# Residual-gas concentration floor in secondary-ion mass spectrometry

## Statement

An ion beam erodes a solid at speed $u$ while a residual gas strikes the surface. The gas has partial pressure $p$ and temperature $T$. Each molecule has mass $m$ and contains $\nu$ atoms of the element under analysis. If an impinging molecule is incorporated with probability $s$, the stationary depth profile of a specimen with true concentration $c_0$ shows the apparent concentration

$$
c_{\mathrm{app}}=c_0+c_{\mathrm{bg}},\qquad
c_{\mathrm{bg}}=\frac{\nu s p}{u\sqrt{2\pi m k_BT}} . \tag{1}
$$

Here $k_B$ is the Boltzmann constant, and concentrations are numbers of atoms per unit volume, with all isotopes counted together. The floor $c_{\mathrm{bg}}$ is the reading given by a specimen that contains none of the element. At fixed $s$ it is proportional to the partial pressure and inversely proportional to the erosion speed.

Equation (1) holds under five premises.

1. The gas is ideal and has a Maxwell velocity distribution with no drift. The values of $p$ and $T$ are those of the gas at the surface.
2. An incorporated molecule leaves all its $\nu$ atoms on or in the solid, and sputtering is their sole way out. A molecule that is reflected or desorbs thermally counts as not incorporated. The beam supplies none of the element.
3. The surface is flat, recedes at constant speed and is uniform over the analysed area $A$. At and below a depth $L$ under the moving surface, the solid is undisturbed and has the uniform concentration $c_0$.
4. Each sputtered atom of the element is counted as a secondary ion with the same probability $\eta$, whether it came from the gas or from the solid.
5. The amount of the element above the depth $L$ is constant in time.

## Proof

### Supply from the gas

The number density of the gas is $p/k_BT$. Let $v$ be the velocity component toward the surface. Molecules with $v>0$ arrive at a rate per unit area equal to their density times $v$, so the Maxwell distribution gives the impingement flux

$$
\Phi=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,
e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}} . \tag{2}
$$

By premise 2, atoms of the element are incorporated at the rate $G=\nu s\Phi$ per unit area.

### Balance of atoms

Let $Q$ be the number of atoms of the element per unit area above the depth $L$, adsorbed atoms included. In the frame of the receding surface, undisturbed material crosses the plane at depth $L$ with speed $u$ and brings in the flux $uc_0$. The gas brings in $G$, and sputtering removes a flux $J$. Conservation of atoms gives

$$
\frac{dQ}{dt}=G+uc_0-J . \tag{3}
$$

### Conversion of signal to concentration

By premise 4 the count rate is $I=\eta AJ$. A reference specimen of uniform concentration $c_{\mathrm{ref}}$, sputtered in a stationary state with $G=0$, has $J=uc_{\mathrm{ref}}$ according to (3). The calibration that returns $c_{\mathrm{ref}}$ for this specimen is

$$
c_{\mathrm{app}}=\frac{I}{\eta Au}=\frac{J}{u} . \tag{4}
$$

Introduce the eroded depth $z=ut$ and eliminate $J$ between (3) and (4):

$$
c_{\mathrm{app}}=c_0+\frac{G}{u}-\frac{dQ}{dz} . \tag{5}
$$

Premise 5 sets the last term to zero. Inserting $G=\nu s\Phi$ with the flux (2) then proves (1). No law of transport above the depth $L$ was used, so at given $s$ and $u$ the floor is independent of how the atoms are mixed, how they diffuse and how readily they are sputtered.

Equation (5) itself does not need premise 5. For constant $G$, its average over an eroded depth $Z$ is

$$
\frac1Z\int_0^Z c_{\mathrm{app}}\,dz=c_0+c_{\mathrm{bg}}-\frac{Q(Z)-Q(0)}{Z} . \tag{6}
$$

If $Q$ stays bounded, this average tends to $c_0+c_{\mathrm{bg}}$ as $Z\to\infty$.

## The one-layer model

### Definition and solution

A model with the single variable $Q$ reproduces (1) and also gives the approach to it. Let the beam keep a layer of thickness $w$ uniformly mixed, so that $L=w$ and the concentration in the layer is $Q/w$. The element is taken to be dilute, in the sense that $u$ and $s$ are constants independent of $Q$.

If the element were sputtered in proportion to its concentration in the layer, the outgoing flux would be $uQ/w$. A constant factor $r>0$ allows for preferential sputtering. Both $w$ and $r$ are assumed parameters of the model, and they combine into one length $\lambda$:

$$
J=\frac{ruQ}{w}=\frac{uQ}{\lambda},\qquad \lambda=\frac{w}{r} .
$$

The balance (3) becomes a closed linear equation,

$$
\frac{dQ}{dt}=G+uc_0-\frac{u}{\lambda}Q . \tag{7}
$$

Multiplying by $e^{ut/\lambda}$ and integrating from an initial amount $Q_i$ gives

$$
Q(t)=Q_i\,e^{-ut/\lambda}+\lambda\left(c_0+\frac{G}{u}\right)\left(1-e^{-ut/\lambda}\right).
$$

By (4) the apparent concentration is $Q/\lambda$. The depth profile is therefore

$$
c_{\mathrm{app}}(z)=c_\infty+\left(\frac{Q_i}{\lambda}-c_\infty\right)e^{-z/\lambda},
\qquad c_\infty=c_0+\frac{G}{u} . \tag{8}
$$

### Comparison with the general statement

**Stationary value.** The limit $c_\infty$ equals the general value (1) for every $w$, $r$ and $Q_i$. The concentration actually present in the layer tends to $c_\infty/r$. A smaller $r$ thus raises the stored amount until the outgoing flux again equals the supply $G+uc_0$, and it leaves the stationary reading unchanged.

**Transient.** Since $Q=\lambda c_{\mathrm{app}}$, differentiation of (8) gives

$$
-\frac{dQ}{dz}=\left(\frac{Q_i}{\lambda}-c_\infty\right)e^{-z/\lambda} .
$$

The exponential in (8) is therefore the storage term of the general relation (5). Its shape belongs to the model. Its area, $Q_i-\lambda c_\infty$, is the net amount released from the layer, as (6) requires for any model.

**Settling depth.** Suppose the profile starts above $(1+\delta)c_\infty$, where $\delta>0$ is a chosen tolerance. By (8) it falls to that level at

$$
z_\delta=\lambda\ln\frac{Q_i/\lambda-c_\infty}{\delta\,c_\infty} . \tag{9}
$$

Erosion beyond this depth removes the rest of the initial excess. It does not reduce $c_{\mathrm{bg}}$, because the gas renews that part of the signal.

## Carbon in GaAs from residual CO

For carbon from CO, $\nu=1$, and the molecular mass is taken as 28 amu. Let the gas have a partial pressure of 1.0 × 10⁻⁸ Pa and a temperature of 300 K. Let the GaAs specimen contain 1.0 × 10¹⁶ cm⁻³ of carbon.

The following parameters are assumed:

- an incorporation probability $s$ = 0.1;
- a layer thickness $w$ = 5 nm;
- a sputtering factor $r$ = 0.5;
- an initial carbon amount $Q_i$ = 1.0 × 10¹³ cm⁻².

Results that depend on these values belong to the model and are not measured properties of GaAs.

Equation (2) gives $\Phi$ = 2.87 × 10¹⁰ cm⁻² s⁻¹, so that $G$ = 2.87 × 10⁹ cm⁻² s⁻¹. The decay length is $\lambda$ = 10 nm, and the profile starts at $Q_i/\lambda$ = 1.00 × 10¹⁹ cm⁻³. The table follows from (1), (8) and (9) with $\delta$ = 0.1.

| $u$ (nm/s) | $c_{\mathrm{bg}}$ (cm⁻³) | $c_\infty$ (cm⁻³) | Gas share $c_{\mathrm{bg}}/c_\infty$ (%) | Time constant $\lambda/u$ (s) | $z_\delta$ (nm) |
|---|---|---|---|---|---|
| 0.2 | 1.44 × 10¹⁷ | 1.54 × 10¹⁷ | 93.5 | 50 | 64.6 |
| 1 | 2.87 × 10¹⁶ | 3.87 × 10¹⁶ | 74.2 | 10 | 78.5 |
| 5 | 5.75 × 10¹⁵ | 1.57 × 10¹⁶ | 36.5 | 2 | 87.5 |

The product $uc_{\mathrm{bg}}$ equals $G$ in every row. Gas and specimen contribute equally at $u=G/c_0$ = 2.87 nm/s, so the gas supplies most of the signal in the first two rows and the specimen supplies most of it in the third. The settling depth grows with $u$ because the profile has to fall to a lower final level.

The erosion speed $u$ is varied in the figure, which shows the stationary reading $c_\infty$ and the floor $c_{\mathrm{bg}}$ on logarithmic axes for $p$ = 1.0 × 10⁻⁸ Pa, $T$ = 300 K, $s$ = 0.1 and $c_0$ = 1.0 × 10¹⁶ cm⁻³. The floor is a straight line of slope $-1$ that crosses $c_0$ at 2.87 nm/s. Well below this speed the reading follows the floor, and well above it the reading levels off at the true concentration.

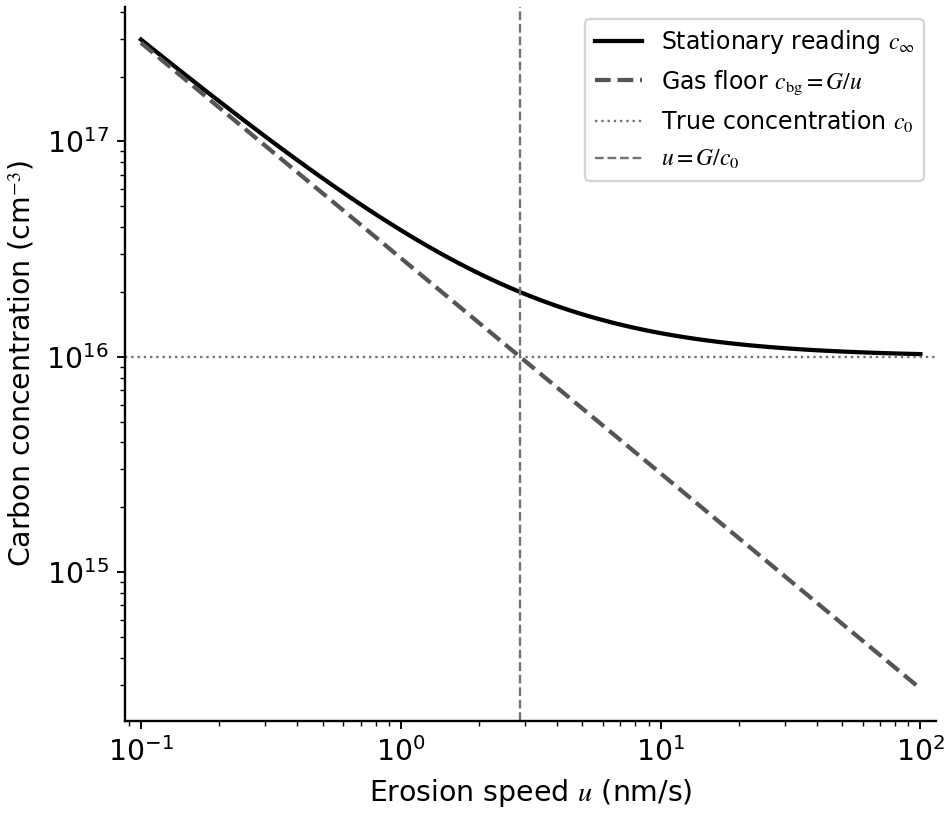

At 1 nm/s the layer holds a stationary carbon concentration $c_\infty/r$ = 7.75 × 10¹⁶ cm⁻³, while the reading is 3.87 × 10¹⁶ cm⁻³. Because $s\le1$, the floor at this speed cannot exceed $\nu\Phi/u$ = 2.87 × 10¹⁷ cm⁻³. This bound follows from the five premises and uses none of the assumed parameters.

Solving (1) for the pressure shows that the floor stays at or below a target $c_t$ if

$$
p\le\frac{c_t\,u\sqrt{2\pi m k_BT}}{\nu s} .
$$

For $c_t$ = 1.0 × 10¹⁵ cm⁻³ at 5 nm/s, the model allows a CO pressure of up to 1.74 × 10⁻⁹ Pa.

## Separating the floor from the true concentration

### Two erosion speeds

Let $c_a$ and $c_b$ be the stationary readings of one specimen at two different speeds $u_a$ and $u_b$, with the same $G$ at both. Equation (1) gives $u_ac_a=u_ac_0+G$ and $u_bc_b=u_bc_0+G$. These two equations have the solution

$$
c_0=\frac{u_bc_b-u_ac_a}{u_b-u_a},\qquad
G=\frac{u_au_b\,(c_a-c_b)}{u_b-u_a} . \tag{10}
$$

Neither $p$ nor $s$ has to be known. As an example, let a second specimen in the same gas give the illustrative readings 6.0 × 10¹⁶ cm⁻³ at 0.5 nm/s and 2.0 × 10¹⁶ cm⁻³ at 2 nm/s. Then $c_0$ = 6.67 × 10¹⁵ cm⁻³ and $G$ = 2.67 × 10⁹ cm⁻² s⁻¹, which corresponds to $s=G/(\nu\Phi)$ = 0.0928.

Premise 4 can be relaxed here. The balance (3) holds separately for the atoms of each origin, so the stationary sputtered fluxes are $uc_0$ from the solid and $G$ from the gas. If the latter are counted with a probability $\eta_g$, then $I=A(\eta uc_0+\eta_gG)$, and the floor in (1) is multiplied by $\eta_g/\eta$. Provided this ratio is the same at both speeds, (10) still returns $c_0$, and it returns $\eta_gG/\eta$ in place of $G$.

### A pause in the erosion

Let the beam be switched off in the stationary state for a time $t_p$, with $s$ unchanged. Equation (7) with $u=0$ shows that the layer gains $Gt_p$ atoms per unit area. When erosion resumes at the former speed, (8) applies with $Q_i=\lambda c_\infty+Gt_p$ and with $z$ counted from the restart:

$$
c_{\mathrm{app}}-c_\infty=\frac{Gt_p}{\lambda}\,e^{-z/\lambda},\qquad
\int_0^\infty\left(c_{\mathrm{app}}-c_\infty\right)dz=Gt_p .
$$

The area of this peak gives $G$ independently of $c_0$ and $\lambda$. By (5), the same area results for any transport law under which $Q$ returns to its former stationary value. In the model of the first specimen, a pause of 300 s gives a peak of height 8.62 × 10¹⁷ cm⁻³ above the stationary level and of area 8.62 × 10¹¹ cm⁻².

## A two-state site with variable incorporation probability

The inverse dependence on $u$ requires that $s$ be independent of $u$. A model in which occupied sites block adsorption shows how (1) applies when $s$ varies.

Let the surface carry $n_s$ sites per unit area, each either empty or holding one molecule, and let $\theta$ be the occupied fraction. A molecule is captured with probability $s_0$ at an empty site and is reflected at an occupied one, so $s=s_0(1-\theta)$. The beam sputters each adsorbed molecule at the rate $u/\ell$, where $\ell$ is the mean depth eroded during its stay. The quantities $n_s$, $s_0$ and $\ell$ are assumed parameters. The solid's own atoms of the element contribute the flux $uc_0$ independently of the adsorbed layer.

The coverage obeys

$$
\frac{d\theta}{dt}=\frac{u_*}{\ell}(1-\theta)-\frac{u}{\ell}\,\theta,
\qquad u_*=\frac{s_0\Phi\ell}{n_s} .
$$

It relaxes at the rate $(u+u_*)/\ell$ to the value $\theta_\infty=u_*/(u+u_*)$. The adsorbed layer then emits the atom flux $\nu n_s\theta_\infty u/\ell$, and (4) converts this into

$$
c_{\mathrm{bg}}=\frac{\nu n_s\theta_\infty}{\ell}=\frac{\nu s_0\Phi}{u+u_*} . \tag{11}
$$

The stationary incorporation probability is $s=s_0u/(u+u_*)$. Inserting it into (1) gives (11) again, so the general statement holds with this speed-dependent $s$. The logarithmic slope is

$$
\frac{d\ln c_{\mathrm{bg}}}{d\ln u}=-\frac{u}{u+u_*} .
$$

It tends to $-1$ for $u\gg u_*$. For $u\to0$ the sites fill, and the floor tends to $\nu n_s/\ell$, independent of pressure. At any speed, (11) lies below the constant-probability value $\nu s_0\Phi/u$ by the fraction $\theta_\infty$.

For the CO gas above, assume $s_0$ = 0.1, $n_s$ = 5.0 × 10¹⁴ cm⁻² and $\ell$ = 1 nm. Then $u_*$ = 5.75 × 10⁻⁶ nm/s. At the lowest tabulated speed, 0.2 nm/s, site blocking lowers the floor by the fraction 2.87 × 10⁻⁵, and at the two higher speeds the fraction is smaller. Since $u_*$ is proportional to $p$, half the sites are occupied at 1 nm/s when the CO pressure reaches 0.00174 Pa, and the floor is then half the constant-probability value.